# Balanced read reference on a read-disturbed NAND page

A read reference is *balanced* when the number of cells read as 1 equals the number stored as 1. Whatever the threshold distributions, a balanced reference makes at most twice as many errors as the best single reference. A page of two cells reaches this factor of two, so no smaller constant holds for all pages. For two equally populated uniform levels, an erased one of width $W_1$ and a programmed one of width $W_0\le W_1$, the factor is $2W_1/(W_0+W_1)$ when read disturb first drives them into each other.

## Premises and notation

1. The page has $N$ cells with one bit each. An erased cell stores 1 and a programmed cell stores 0. There are $N_1$ stored ones and $N_0=N-N_1$ stored zeros.
2. Each cell has a threshold voltage $V$, which stays fixed while different references are compared.
3. A read applies one reference $v$ to the whole page. A cell reads 1 if $V<v$ and 0 if $V\ge v$. The reference may be any real voltage.
4. The number $N_1$ is known to the reader without error.

There are two kinds of error. Let $A(v)$ count the stored ones with $V\ge v$, which are read as 0. Let $B(v)$ count the stored zeros with $V<v$, which are read as 1. Raising the reference can turn a read 0 into a read 1 but not the reverse, so $A$ is non-increasing and $B$ is non-decreasing in $v$. The total error count is

$$E(v)=A(v)+B(v). \tag{1}$$

Its least value over all references is $E_*$, and a reference $v_*$ that attains it is a *best* reference. When the cells are described by continuous densities, the counts are integrals of those densities and $E_*$ is the infimum of $E$.

The number of cells read as 1 is $K(v)=N_1-A(v)+B(v)$. We define the *imbalance* as

$$D(v)=K(v)-N_1=B(v)-A(v). \tag{2}$$

The first form of $D$ can be evaluated from a read without knowing which cells are wrong. The second form shows that $D$ is non-decreasing, so its zero can be sought by bisection. At a balanced reference $v_b$ we have $D=0$, and the error count $E_b=E(v_b)$ splits evenly:

$$A(v_b)=B(v_b)=E_b/2 .$$

If $D$ vanishes at two references, the non-decreasing functions $B$ and $-A$ are both constant between them. All balanced references therefore have the same error count.

For $0<N_1<N$, sort the thresholds as $V_{(1)}\le\dots\le V_{(N)}$. A reference is balanced when $V_{(N_1)}<v\le V_{(N_1+1)}$, so one exists if and only if these two thresholds differ. For continuous densities, $D$ runs continuously from $-N_1$ to $N_0$ and must pass through zero.

## The general statement

Take any two references $v$ and $w$. If $w\le v$, then $E(w)\ge A(w)\ge A(v)$. If $w\ge v$, then $E(w)\ge B(w)\ge B(v)$. In both cases $E(w)$ is at least the smaller of $A(v)$ and $B(v)$. Since $w$ is arbitrary,

$$E_*\ge\min\{A(v),B(v)\}.$$

The sum of two numbers is twice the smaller one plus the magnitude of their difference. With (1) and (2) this gives, for every reference,

$$E(v)\le 2E_*+\lvert D(v)\rvert . \tag{3}$$

At a balanced reference the last term vanishes, and

$$E_*\le E_b\le 2E_* . \tag{4}$$

The proof uses the monotonicity of $A$ and $B$ and no assumption on the shape of the distributions. The range of validity of (4) is thus premises 1–4 together with the existence of a balanced reference. In particular, if some reference reads the page without error, so does every balanced one.

The distance from the upper limit can be written as a count of cells. Suppose $v_*\le v_b$. Inserting $E_*=A(v_*)+B(v_*)$ and $A(v_b)=E_b/2$ gives

$$2E_*-E_b=2B(v_*)+2\left[A(v_*)-A(v_b)\right]. \tag{5}$$

The bracket counts the stored ones with $v_*\le V<v_b$, so both terms are non-negative. The factor two is reached when the best reference misreads no stored zero and no stored one lies between the two references. For $v_*\ge v_b$ the same holds with $A$ and $B$, and with ones and zeros, exchanged.

## A model of read disturb

Each read of a page on another word line of the block puts a pass voltage on the word line of our planar NAND page. We model its effect as electron injection into the floating gates of the erased cells. After $n$ such reads every erased threshold has risen by the same amount $s(n)$, while the programmed thresholds are held fixed.

We treat $n$ as continuous and let the injection rate fall exponentially with the charge already injected:

$$\frac{ds}{dn}=\frac{V_s}{n_s}\,e^{-s/V_s},\qquad s(0)=0 .$$

The voltage $V_s$ and the read count $n_s$ are assumed positive constants of the model. Multiplying by $e^{s/V_s}/V_s$ gives $d(e^{s/V_s})/dn=1/n_s$, and hence $s=V_s\ln(1+n/n_s)$.

Let $u=u_0+s$ be the highest erased threshold and $b$ the lowest programmed threshold. The fresh page has a gap $G=b-u_0>0$. The *penetration* $d=u-b$ of the erased cells past the programmed edge, and its inverse, are

$$d(n)=V_s\ln\!\left(1+\frac{n}{n_s}\right)-G,\qquad n(d)=n_s\left[e^{(G+d)/V_s}-1\right]. \tag{6}$$

The gap closes at $n_c=n(0)$. By *strong* read disturb we mean $n>n_c$, that is, $d>0$.

## The smallest page: two cells

A page whose cells all store the same bit is balanced when every cell reads that bit, and it then has no errors. A page with errors at balance therefore needs at least one stored one and one stored zero.

Take these two cells, the erased one at $u$ and the programmed one at $b$. For $d<0$ a reference between them is balanced and reads both correctly. For $d>0$ their order is reversed, and the references fall into three classes:

| Reference | $K$ | $A$ | $B$ | $D$ | $E$ |
|---|---|---|---|---|---|
| $v\le b$ | 0 | 1 | 0 | −1 | 1 |
| $b<v\le u$ | 1 | 1 | 1 | 0 | 2 |
| $v>u$ | 2 | 0 | 1 | +1 | 1 |

The middle row is the balanced one. It must read one cell as 1, and the lower cell is now the programmed one, so both bits come out wrong. A reference outside the pair gives up one cell and reads the other correctly. Thus $E_b=2$ and $E_*=1$, and the upper limit of (4) is attained.

This agrees with (5). For $v_*\le b$ no stored zero is misread, and the one cell between $v_*$ and $v_b$ stores a zero, so both terms vanish.

## Two levels of finite width

Now replace each of the two cells by a level of $M$ cells with uniform density, so that $N_1=N_0=M$. The erased level fills the interval from $u-W_1$ to $u$, and the programmed level fills the interval from $b$ to $b+W_0$. We assume $W_1\ge W_0>0$ and treat the counts as real numbers.

Measure the reference from the programmed edge, $x=v-b$, and define the clipping function

$$c(y)=\min\{1,\max\{0,y\}\}.$$

Integrating the density $M/W_1$ above the reference and the density $M/W_0$ below it gives

$$A=M\,c\!\left(\frac{d-x}{W_1}\right),\qquad B=M\,c\!\left(\frac{x}{W_0}\right). \tag{7}$$

### The balanced reference

The two counts in (7) are equal when their arguments are equal, $(d-x)/W_1=x/W_0$. At the solution both arguments take the value $d/(W_0+W_1)$, so

$$v_b=b+\frac{W_0\,d}{W_0+W_1},\qquad E_b=2M\,c\!\left(\frac{d}{W_0+W_1}\right). \tag{8}$$

For $0<d<W_0+W_1$ neither count is clipped at this point. The imbalance is then strictly increasing there, and the balanced reference is unique.

### The best reference

Two properties of $c$ fix the minimum. First, $W_0\le W_1$ implies $c(x/W_0)\ge c(x/W_1)$ for every $x$. Second, $c(p)+c(q)\ge c(p+q)$ for all real $p$ and $q$. If one argument is negative, this follows from the monotonicity of $c$. If one exceeds 1, the left side is at least 1. In the remaining case the left side equals $p+q$, which is at least $c(p+q)$.

Applying the two properties in turn to (7) gives

$$E\ge M\left[c\!\left(\frac{d-x}{W_1}\right)+c\!\left(\frac{x}{W_1}\right)\right]\ge M\,c\!\left(\frac{d}{W_1}\right).$$

The right side is the value of $E$ at $x=0$. The lower edge of the programmed level is therefore a best reference:

$$v_*=b,\qquad E_*=M\,c\!\left(\frac{d}{W_1}\right). \tag{9}$$

### The ratio

For $d\le0$ both error counts vanish. For $d>0$, dividing (8) by (9) gives

$$\rho=\frac{E_b}{E_*}=\begin{cases}\dfrac{2W_1}{W_0+W_1}, & 0<d\le W_1,\\ \dfrac{2d}{W_0+W_1}, & W_1\le d\le W_0+W_1,\\ 2, & d\ge W_0+W_1.\end{cases} \tag{10}$$

In the first range both counts grow in proportion to $d$. Their ratio is then set by the two widths and is independent of the page size and of the number of reads. It equals 1 for equal widths and approaches 2 as $W_0/W_1\to0$, so every value from 1 up to 2 occurs for some pair of widths.

In the second range the best count has saturated at $M$, while the balanced count still grows. In the third range the whole erased level lies above the programmed level. There $E_b=2M$ and $E_*=M$, which is the two-cell result multiplied by $M$.

The ratio $\rho$ of (10) is plotted against the penetration $d$ for four programmed widths $W_0$, with the erased width held at an assumed $W_1=2.0$ V. Each curve stays at $2W_1/(W_0+W_1)$ up to $d=W_1$, then rises linearly and meets the upper limit of (4) at $d=W_0+W_1$. The narrower the programmed level, the closer to 2 the ratio starts and the sooner it gets there.

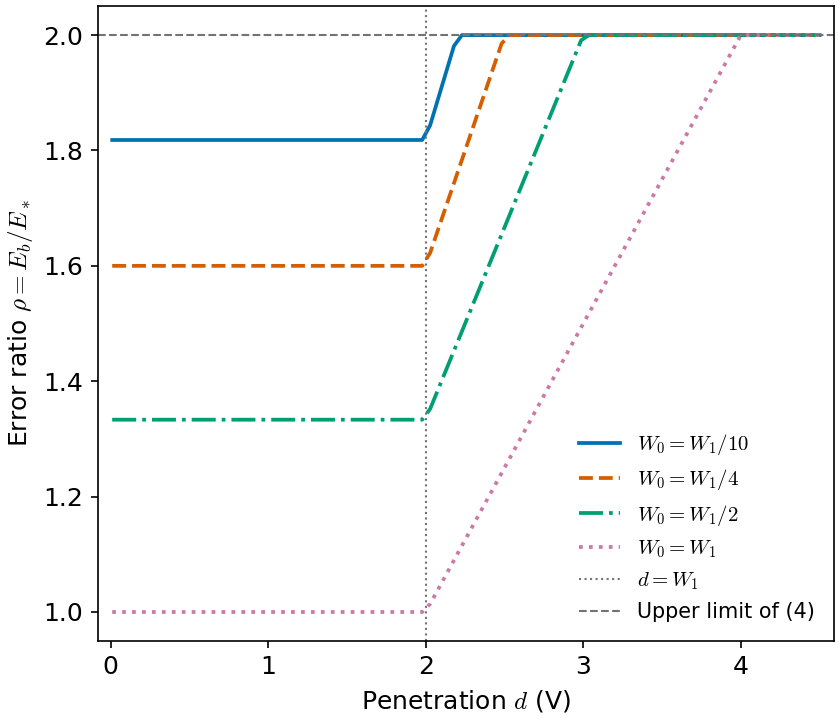

The excess in the first range comes from the unequal densities. Between $v_*$ and $v_b$, each volt added to the reference removes $M/W_1$ errors of type $A$ and adds $M/W_0$ errors of type $B$. Multiplying the net slope by the distance $v_b-v_*$ gives

$$E_b-E_*=M\left(\frac1{W_0}-\frac1{W_1}\right)\frac{W_0\,d}{W_0+W_1}=\frac{Md\,(W_1-W_0)}{W_1(W_0+W_1)} .$$

To restore the number of ones, the balanced reference moves into the denser level, where it creates more errors than it repairs.

### A reference that stays fixed

A reference left in the middle of the fresh gap, at $v_f=b-G/2$, misreads no stored zero. By (7) its error count is

$$E_f=M\,c\!\left(\frac{d+G/2}{W_1}\right). \tag{11}$$

As $d$ falls to zero from above, $E_*$ vanishes while $E_f$ stays positive. The ratio $E_f/E_*$ thus has no upper bound, in contrast to (10).

## Numbers

All parameters in the following table are assumed, and the results belong to the model.

| Parameter | Symbol | Assumed value |
|---|---|---|
| Cells per level | $M$ | 65536 |
| Erased width | $W_1$ | 2.0 V |
| Programmed width | $W_0$ | 0.5 V |
| Top of the fresh erased level | $u_0$ | −0.5 V |
| Bottom of the programmed level | $b$ | 1.5 V |
| Disturb voltage scale | $V_s$ | 0.5 V |
| Disturb read scale | $n_s$ | 1000 |

The fresh gap is 2 V wide, and the fixed reference sits at 0.500 V. By (6) the gap closes after 53598 reads. Equations (6), (8), (9) and (11) give the following values beyond that point, with the error counts rounded to whole numbers.

| Reads $n$ | $d$ (mV) | $v_b$ (V) | $E_*$ | $E_b$ | $E_f$ |
|---|---|---|---|---|---|
| 55000 | 12.7 | 1.5025 | 415 | 665 | 33183 |
| 60000 | 55.4 | 1.5111 | 1817 | 2906 | 34585 |
| 100000 | 308 | 1.5615 | 10078 | 16125 | 42846 |
| 200000 | 652 | 1.6303 | 21353 | 34165 | 54121 |

Every row lies in the first range of (10), so the ratio $E_b/E_*$ is 1.60 throughout. In the first row the fixed reference makes 79.9 times as many errors as the best one.

### Reads allowed by an error budget

Assume a code that corrects up to $t$ errors per page, with $t<M$ and an assumed value of 1000. Setting each error count equal to $t$ gives a limiting penetration, which (6) converts into a number of reads. The general bound (4) supplies a further entry, because it guarantees $E_b\le t$ as long as $E_*\le t/2$.

| Criterion | Limiting $d$ | Reads |
|---|---|---|
| Fixed reference, $E_f=t$ | $tW_1/M-G/2$ | 6854 |
| Guarantee from (4), $E_*=t/2$ | $tW_1/(2M)$ | 55290 |
| Balanced reference, $E_b=t$ | $t(W_0+W_1)/(2M)$ | 55721 |
| Best reference, $E_*=t$ | $tW_1/M$ | 57034 |

The balanced limit $n_b$ lies between the guarantee and the best limit $n_*$. From (6),

$$\frac{n_b+n_s}{n_*+n_s}=\exp\!\left[-\frac{t\,(W_1-W_0)}{2MV_s}\right].$$

With the assumed parameters, the balanced reference allows 97.7 percent of the reads allowed by the best reference, and 8.13 times those allowed by the fixed one.

## Comparison with the general statement

### Why the ratio stays below two in the first range

In the first range of (10), the best reference misreads no stored zero, so the first term of (5) vanishes. The stored ones between the two references number $M(v_b-b)/W_1$. Equation (5) then gives

$$2E_*-E_b=\frac{2Md\,W_0}{W_1(W_0+W_1)},$$

which is also what (8) and (9) give directly. After 60000 reads there are 363.3 stored ones between the references. The balanced count of 2906.5 falls short of the limit of 3633.1 by twice that number. Narrowing the programmed level brings $v_b$ toward $v_*$ and empties this interval, which is why $\rho$ tends to 2.

### Whole cells

To obtain a page with integer counts, cut each level into $M$ equal slices and put one cell at the centre of each. At any reference, each of $A$ and $B$ then differs from (7) by at most $1/2$. The best count therefore differs from (9) by at most 1.

At a balanced reference of this page, both integer counts equal some $k$, and both continuous counts lie within $1/2$ of $k$. By monotonicity, the continuous value $E_b/2$ lies between the two continuous counts at any reference. The integer balanced count $2k$ therefore differs from (8) by at most 1.

With four cells per level and the other parameters unchanged, the page after 200000 reads is as follows. The last row gives the error count for a reference just above each cell.

| Rank | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|
| Threshold (V) | 0.40 | 0.90 | 1.40 | 1.56 | 1.69 | 1.81 | 1.90 | 1.94 |
| Stored bit | 1 | 1 | 1 | 0 | 0 | 0 | 1 | 0 |
| $E$ | 3 | 2 | 1 | 2 | 3 | 4 | 3 | 4 |

The count starts at 4 below all cells, falls by one at each stored one and rises by one at each stored zero. The best reference lies just above rank 3 and makes one error. The balanced reference lies just above rank 4 and makes two. Equations (9) and (8) give 1.30 and 2.09, each within 1 of the integer count. The single cell between the two references stores a zero, so this page meets the equality condition of (5).

### When balance cannot be reached

Take three cells: one stored zero, and above it two stored ones with a common threshold. References below, between and above the two thresholds read zero, one and three cells as 1, and they make two errors, three errors and one error, respectively. None is balanced, since the page stores two ones. The middle reference has $\lvert D\rvert=1$, the least value available, yet it makes three times the best count. It attains equality in (3), so the term $\lvert D\rvert$ cannot be dropped there.

A reference restricted to discrete steps can also miss balance. In the two-level model of the numerical example, allow integer multiples of an assumed step of 20 mV. After 60000 reads, the allowed reference with the least imbalance is 1.52 V. By (7) it has 1161.2 errors of type $A$ and 2621.4 of type $B$, so its imbalance is 1460.2. Its total of 3782.6 errors is 2.08 times $E_*$, which exceeds the factor two. It satisfies (3), whose right side is 5093.4.